Return of electrons to the photodiode from a graded transfer channel

When a transfer gate closes, each electron still under it leaves toward the floating diffusion or back into the photodiode. The spill-back fraction R is the fraction of these electrons that returns to the photodiode. For a linear potential-energy drop of u kT toward the floating diffusion, R = 1/u − 1/(exp(u) − 1).

1. Premises and conventions

Coordinate: x runs along the channel from the photodiode edge, x = 0, to the floating-diffusion edge, x = L. The problem is one-dimensional.

(a) Start. At t = 0 the channel holds N electrons. Their positions are independent and uniformly distributed over 0 < x < L.

(b) Ends. From t = 0 on, both ends absorb. An electron that reaches x = 0 counts as returned, one that reaches x = L as transferred. Neither re-enters the channel, and no new electrons are supplied.

(c) Potential. The graded threshold implant is represented by a linear rise of the electrostatic potential toward the floating diffusion:

ψ(x,t) = ψ₀(t) + ΔV x/L, with ΔV > 0.

The closing gate changes ψ₀(t), which is the same at every x. The drop ΔV stays constant until the channel is empty.

(d) Transport. The electrons are nondegenerate and do not interact. The diffusion coefficient D and the temperature T are constant, and the mobility obeys the Einstein relation μ = qD/(kT), with q > 0 the elementary charge. There is no generation, recombination or trapping.

The potential energy of an electron is U = −qψ. Its drop along the channel, in units of kT, is

u = qΔV/(kT).   (1)

2. Transport equation

Let n(x,t) be the number of electrons per unit length and J the particle flux, positive toward the floating diffusion. Diffusion and drift add:

J = −D ∂n/∂x − (D/kT) n ∂U/∂x.

By premise (c), ∂U/∂x = −u kT/L. The offset ψ₀(t) has dropped out, since a spatially uniform shift exerts no force. Hence

J = −D ∂n/∂x + (Du/L) n.

Introduce s = x/L, τ = Dt/L², p = Ln/N and j = L²J/(DN). Then

j = −∂p/∂s + u p.   (2)

Conservation of electrons, ∂n/∂t = −∂J/∂x, becomes ∂p/∂τ = −∂j/∂s, so

∂p/∂τ = ∂²p/∂s² − u ∂p/∂s.   (3)

Initial condition: p(s,0) = 1 for 0 < s < 1.
Boundary conditions for τ > 0: p(0,τ) = p(1,τ) = 0.

By the maximum principle for equation (3), p stays nonnegative. Since p vanishes at the ends, its slope there satisfies ∂p/∂s ≥ 0 at s = 0 and ∂p/∂s ≤ 0 at s = 1. Both end fluxes therefore point out of the channel.

The flux into the photodiode is −j(0,τ), which by (2) and p(0,τ) = 0 equals ∂p/∂s at s = 0. The returned fraction is its time integral:

R = ∫₀^∞ (∂p/∂s)|ₛ₌₀ dτ.   (4)

3. The channel empties completely

Write p = exp(us/2 − u²τ/4) φ(s,τ). Differentiation gives, apart from the common exponential factor,

∂p/∂τ → ∂φ/∂τ − (u²/4) φ,
∂²p/∂s² − u ∂p/∂s → ∂²φ/∂s² − (u²/4) φ.

So φ obeys the plain diffusion equation ∂φ/∂τ = ∂²φ/∂s², with φ = 0 at both ends. Its expansion in sines is

φ = Σ cₘ sin(mπs) exp(−m²π²τ), m = 1, 2, 3, …

Mode m of p thus decays at the rate

λₘ = m²π² + u²/4.   (5)

Every rate is positive, and the smallest is λ₁. By Parseval's theorem the integral of φ² over the channel decays at least as fast as exp(−2π²τ). The Cauchy–Schwarz inequality then makes the integral of p times any bounded function of s tend to zero as τ → ∞. No electron remains, and the returned and transferred fractions add to 1.

4. A weight that counts returns

The flux in (4) can be integrated without solving for p. Take a smooth function h(s) and form the weighted content of the channel,

M(τ) = ∫₀¹ h(s) p(s,τ) ds.

Insert (3) and integrate by parts, twice in the diffusion term and once in the drift term:

dM/dτ = [h ∂p/∂s − h′p − u h p]₀¹ + ∫₀¹ p (h″ + u h′) ds.

The terms with p in the bracket vanish, because p = 0 at both ends. This leaves

dM/dτ = h(1) (∂p/∂s)|ₛ₌₁ − h(0) (∂p/∂s)|ₛ₌₀ + ∫₀¹ p (h″ + u h′) ds.   (6)

Choose h so that the right side contains the return flux alone:

h″ + u h′ = 0, h(0) = 1, h(1) = 0.   (7)

Then dM/dτ = −(∂p/∂s)|ₛ₌₀. Integrate over all times. Section 3 gives M(∞) = 0, and the initial condition p = 1 gives M(0) = ∫₀¹ h ds. With (4),

R = ∫₀¹ h(s) ds.   (8)

Meaning of h: if all electrons start at one point s₀ instead, M(0) equals h(s₀) and the same steps give a returned fraction h(s₀). So h(s₀) is the probability that an electron starting at s₀ returns to the photodiode, and (8) averages it over uniformly distributed starting points.

5. Solution for the return probability

Equation (7) is of first order in h′, with solution h′ = −A exp(−us). One more integration gives

h = B + (A/u) exp(−us).

The condition h(1) = 0 fixes B = −(A/u) exp(−u). The condition h(0) = 1 then requires (A/u)(1 − exp(−u)) = 1. Therefore

h(s) = [exp(−us) − exp(−u)] / [1 − exp(−u)].   (9)

6. Average over the starting points

The two integrals needed are

∫₀¹ exp(−us) ds = [1 − exp(−u)]/u,
∫₀¹ exp(−u) ds = exp(−u).

Insert them in (8):

R = {[1 − exp(−u)]/u − exp(−u)} / [1 − exp(−u)]
  = 1/u − exp(−u)/[1 − exp(−u)].

Multiply numerator and denominator of the last term by exp(u):

R(u) = 1/u − 1/(exp(u) − 1).   (10)

This is the spill-back fraction. The length L and the diffusion coefficient D set the time scale L²/D and do not enter R.

7. Check from the time-dependent solution

The modes of section 3 give the same fraction by a separate route. At τ = 0, φ = exp(−us/2), so the sine coefficients are

cₘ = 2 ∫₀¹ exp(−us/2) sin(mπs) ds = 2mπ [1 − (−1)ᵐ exp(−u/2)]/λₘ.

At s = 0 the sines vanish and their slopes are mπ. The return flux is therefore

(∂p/∂s)|ₛ₌₀ = Σ cₘ mπ exp(−λₘτ).

Each term is positive for u > 0, so the sum may be integrated over time term by term. Each exponential contributes 1/λₘ:

R = Σ 2m²π² [1 − (−1)ᵐ exp(−u/2)]/λₘ², m = 1, 2, 3, …   (11)

Expressions (10) and (11) are the same time integral (4), so they are equal.

8. Consequences

Flat channel. For small u, 1/(exp(u) − 1) = 1/u − 1/2 + u/12 + …, so

R = 1/2 − u/12 + …

Without a drop, half of the electrons return, as the symmetry of the two ends requires.

Reversed grading. Replacing u by −u in (10) gives R(−u) = 1 − R(u). Reversing the drop exchanges the roles of the two ends.

Monotonic decrease. Integrate (8) by parts. The boundary term s h(s) vanishes at both ends, and h′ follows from (9):

R = −∫₀¹ s h′ ds = ∫₀¹ s exp(−us) ds / ∫₀¹ exp(−us) ds.   (12)

R is thus the mean of s under the weight exp(−us). Differentiating (12) with respect to u gives

dR/du = −(⟨s²⟩ − ⟨s⟩²),

where the brackets denote means under that weight. The variance is positive, so a larger drop lowers the spill-back at every u.

Large drop. The second term of (10) is subtracted and positive for u > 0, hence R < 1/u. Moreover uR → 1 as u → ∞. The return probability (9) becomes exp(−us) in this limit, which confines the returning electrons to starting points within a few lengths L/u of the photodiode. A uniform packet has a fraction 1/u of its electrons within one such length. This is why R falls as 1/u and not exponentially.

The spill-back fraction bends away from its flat-channel value 1/2 as the drop grows and merges with 1/u from below. The curves show R from (10) and its large-drop form 1/u against u on logarithmic axes, with the flat-channel value as a horizontal line; no other parameter enters.

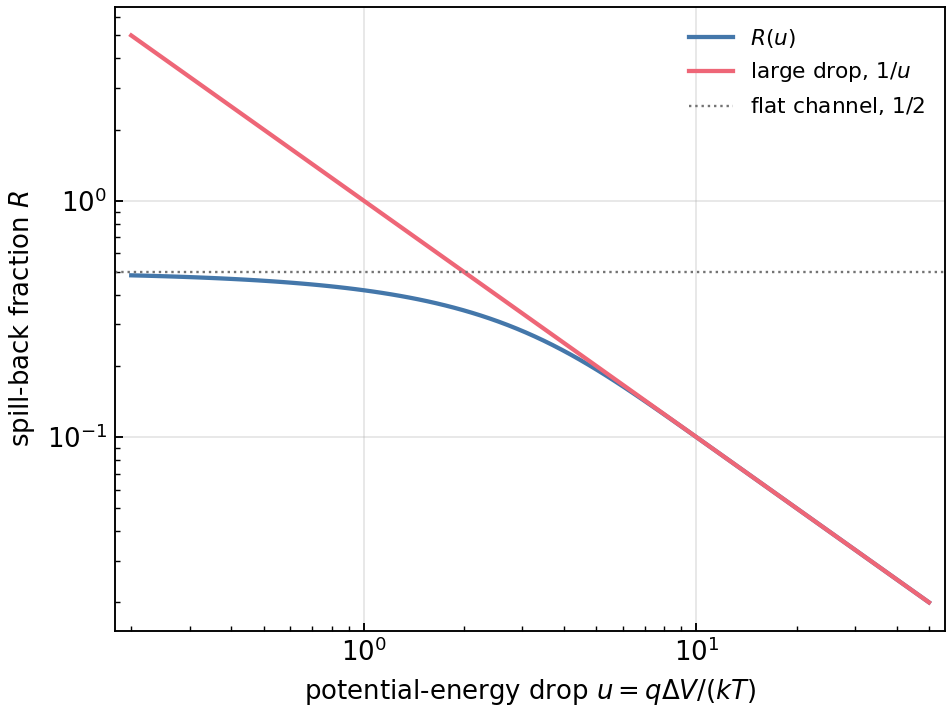

Sufficient drop. To keep R below a chosen value ε, it suffices to take u = 1/ε, that is ΔV = kT/(qε).

9. Mean time to leave the channel

Premise (c) holds the drop constant until the channel is empty. The weight method also gives the time scale of the emptying. Let S(τ) = ∫₀¹ p ds be the fraction still in the channel. The mean exit time, in units of L²/D, is ∫₀^∞ S dτ.

Use a weight g(s) in place of h in (6), with

g″ + u g′ = −1, g(0) = g(1) = 0.

The boundary terms vanish and the rate of change of ∫₀¹ g p ds is −S. Integration over time gives ∫₀^∞ S dτ = ∫₀¹ g ds.

The function −s/u satisfies the inhomogeneous equation. Adding (1 − h)/u, which satisfies the homogeneous one, meets both end conditions:

g = (1 − h − s)/u.

Its average over s follows from (8). The mean exit time is

⟨t⟩ = (L²/D) (1/2 − R)/u.   (13)

For u → 0 this becomes L²/(12D), by the expansion in section 8.

10. Fluctuation of the returned charge

By premises (a) and (d) the electrons start and move independently, and each returns with the same probability R. For fixed N, the number K of returned electrons therefore has a binomial distribution:

⟨K⟩ = NR, σ_K = √[NR(1 − R)].   (14)

The number transferred is N − K and has the same standard deviation. Here N counts the electrons under the gate at the start of closing, not those already collected in the floating diffusion.

11. Numerical illustration

A model channel has a drop ΔV = 200 mV from its graded threshold implant, at T = 300 K. The packet under the gate is assumed to hold N = 1000 electrons.

Drop in units of kT, from (1):
u = qΔV/(kT) = 7.74.

The two terms of (10):
1/u = 0.1293,
1/(exp(u) − 1) = 4.37 × 10⁻⁴.

The second term is less than a hundredth of the first. Their difference is the spill-back fraction:
R = 0.129.

From (14), the mean number of returned electrons is 129, with a standard deviation of 11 electrons. A flat channel with the same packet would return N/2 = 500 electrons on average, so the drop reduces the mean spill-back by a factor of 3.88.